# Splitting a contact barrier with a degenerate interlayer: a wrong attempt and its repair

## Model

A metal contacts n-type Ga₂O₃ through a degenerate layer of indium gallium zinc oxide (IGZO). Barriers are energies and $q$ is the elementary charge. The bias $V$ is positive with the metal positive, and the current density $J$ is positive from metal to semiconductor. The zero-bias contact resistivity is $\rho=(dV/dJ)_{J=0}$.

Premises:

- Step 1, metal to interlayer, has its crest $\phi_1$ above the metal's Fermi level.
- Beyond its depletion layer at the metal, the interlayer has its conduction band edge at its own Fermi level. Step 2, the band offset to Ga₂O₃, has its crest $\phi_2$ above that level.
- The sum $\phi_1+\phi_2=\phi$ is fixed and equals the barrier without an interlayer. Neither step depends on bias or temperature.
- The interlayer is thick enough for electrons to thermalise between the steps.
- Both steps are crossed by thermionic emission with the same Richardson constant $A$, which also applies without the interlayer, and $\phi_1,\phi_2\gg kT$. Tunnelling, image-force lowering and bulk resistances are left out of the model.

By Richardson's law, a reservoir with Fermi level $\mu$ sends over a crest at energy $E_b$ an electron flux which, multiplied by $q$, is

$$J_{\rm em}=AT^2e^{-(E_b-\mu)/kT}.\tag{1}$$

Write $P_i=e^{-\phi_i/kT}$ and $\rho_0=k/(qAT)$.

## The attempt (wrong)

The metal supplies $AT^2$, and a fraction $P_1$ clears step 1. Of these electrons a fraction $P_2$ is taken to clear step 2:

$$J_{M\to S}=AT^2P_1P_2=AT^2e^{-\phi/kT}.\qquad\text{(wrong)}\tag{W1}$$

The opposite flux is given the same product, raised by $e^{qV/kT}$ under bias. Then $J=AT^2e^{-\phi/kT}(e^{qV/kT}-1)$, and

$$\rho_{\rm W}=\rho_0\,e^{\phi/kT}.\qquad\text{(wrong)}\tag{W2}$$

The full barrier is back: the interlayer appears to do nothing, whatever the split.

## The symptom

At zero bias no crest lies more than $\max(\phi_1,\phi_2)$ above the common Fermi level. Yet (W2) gives $\rho_{\rm W}T$ the activation energy $\phi_1+\phi_2$, a height that no electron has to reach.

Now count the fluxes across step 2 at $V=0$. By (1), Ga₂O₃ sends $AT^2P_2$ into the interlayer. If (W1) is taken as the whole flux from the interlayer over step 2, just $AT^2P_1P_2$ goes back. The difference,

$$J_{\rm false}=AT^2P_2(1-P_1)>0,\tag{2}$$

is then a net current across an interface in thermal equilibrium, where detailed balance requires it to vanish.

## The faulty line

The fault is in (W1). The factor $P_2$ is a Boltzmann weight that multiplies the whole supply $AT^2$ of the interlayer. It is not the chance that an electron which has entered the interlayer goes on into Ga₂O₃.

A thermalised electron stays in the interlayer until it escapes over one step or the other. At zero bias the two escape rates stand in the ratio $P_1:P_2$, so it leaves over step 2 with probability $P_2/(P_1+P_2)$, and the line should read

$$J_{M\to S}=AT^2\,\frac{P_1P_2}{P_1+P_2}.\tag{3}$$

For equal steps at zero bias, half of the entering electrons get through. Equation (3) counts the electrons that came from the metal. Of the flux $AT^2P_2$ that enters from Ga₂O₃, the same fraction $P_2/(P_1+P_2)$ leaves over step 2. The two parts add to the full return flux $AT^2P_2$, so step 2 balances.

## The mended derivation

Treat the interlayer as a reservoir with its own Fermi level. Put the Fermi levels of metal, interlayer and semiconductor at $0$, $qV_1$ and $q(V_1+V_2)$, with $V=V_1+V_2$. The crests then lie at $\phi_1$ and $qV_1+\phi_2$.

Apply (1) to both sides of each crest. In the steady state the same net current crosses both:

$$J=AT^2P_1\left(e^{qV_1/kT}-1\right)=AT^2P_2\left(e^{qV_2/kT}-1\right).\tag{4}$$

Each step now balances at zero bias. Solve for the voltages and add:

$$V=\frac{kT}{q}\left[\ln\left(1+\frac{J}{AT^2P_1}\right)+\ln\left(1+\frac{J}{AT^2P_2}\right)\right].\tag{5}$$

Differentiate at $J=0$:

$$\rho=\rho_0\left(e^{\phi_1/kT}+e^{\phi_2/kT}\right)=\rho_0\,\frac{P_1+P_2}{P_1P_2}.\tag{6}$$

The resistivities of the steps add, and the combination of $P_1$ and $P_2$ is that of (3).

Set $\phi_1=\phi/2+\delta$ and $\phi_2=\phi/2-\delta$. Then

$$\rho=2\rho_0\,e^{\phi/2kT}\cosh\frac{\delta}{kT}.\tag{7}$$

The hyperbolic cosine is least at $\delta=0$. Equal steps are therefore best, and

$$\boxed{\rho_{\min}=\frac{2k}{qAT}\,e^{\phi/2kT}}\tag{8}$$

The activation energy of $\rho_{\min}T$ is $\phi/2$, the height of either crest.

## Size of the error

Divide (W2) by (6):

$$\frac{\rho_{\rm W}}{\rho}=\frac{1}{P_1+P_2}=\frac{e^{\phi/2kT}}{2\cosh(\delta/kT)}.\tag{9}$$

The error is largest at the best split. Since (W2) is also the resistivity without an interlayer, (9) is the gain that the attempt misses.

Take $T$ = 400 K, with the assumed values $\phi$ = 0.6 eV and $A$ = 40 A cm⁻² K⁻² and the assumed splits $\delta$ = 0, 0.05 eV and 0.1 eV, one for each row of the table. The results belong to this model of the metal/IGZO/Ga₂O₃ stack and are not material data. Here $kT$ = 34.5 meV and $\rho_0$ = 5.39 × 10⁻⁹ Ω cm².

| $\phi_1$ (eV) | $\phi_2$ (eV) | $\rho_{\rm W}$, wrong (Ω cm²) | $\rho$, mended (Ω cm²) | $\rho_{\rm W}/\rho$ |
|---|---|---|---|---|
| 0.30 | 0.30 | 0.195 | 6.49 × 10⁻⁵ | 3010 |
| 0.35 | 0.25 | 0.195 | 1.46 × 10⁻⁴ | 1340 |
| 0.40 | 0.20 | 0.195 | 5.92 × 10⁻⁴ | 330 |

At equal steps the attempt overstates the resistivity by a factor of 3010, and, with (W1) taken as the whole return flux, the false equilibrium current (2) is 1060 A/cm². It also hides the sensitivity to the split: by (7), $\rho$ is twice its minimum at $|\delta|=kT\,\mathrm{arcosh}\,2$ = 45.4 meV.

The plot below shows the mended $\rho$, its two terms in (6) and the wrong $\rho_{\rm W}$ against $\delta$, at fixed $\phi$ = 0.6 eV, $T$ = 400 K and $A$ = 40 A cm⁻² K⁻². The wrong result is flat, whereas $\rho$ has its minimum where the two steps contribute equally. Once $|\delta|$ exceeds about $kT$, the higher step sets $\rho$ almost alone, and the gain over $\rho_{\rm W}$ shrinks exponentially.

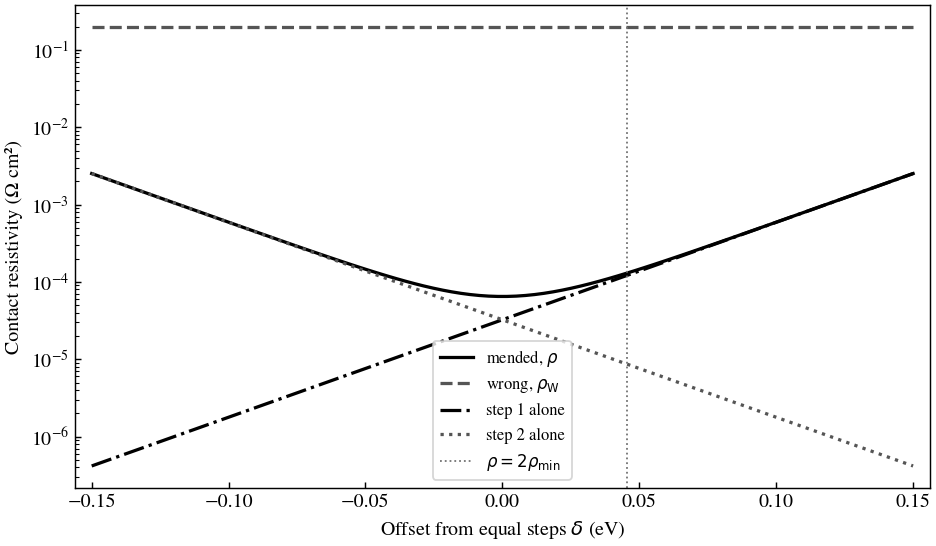

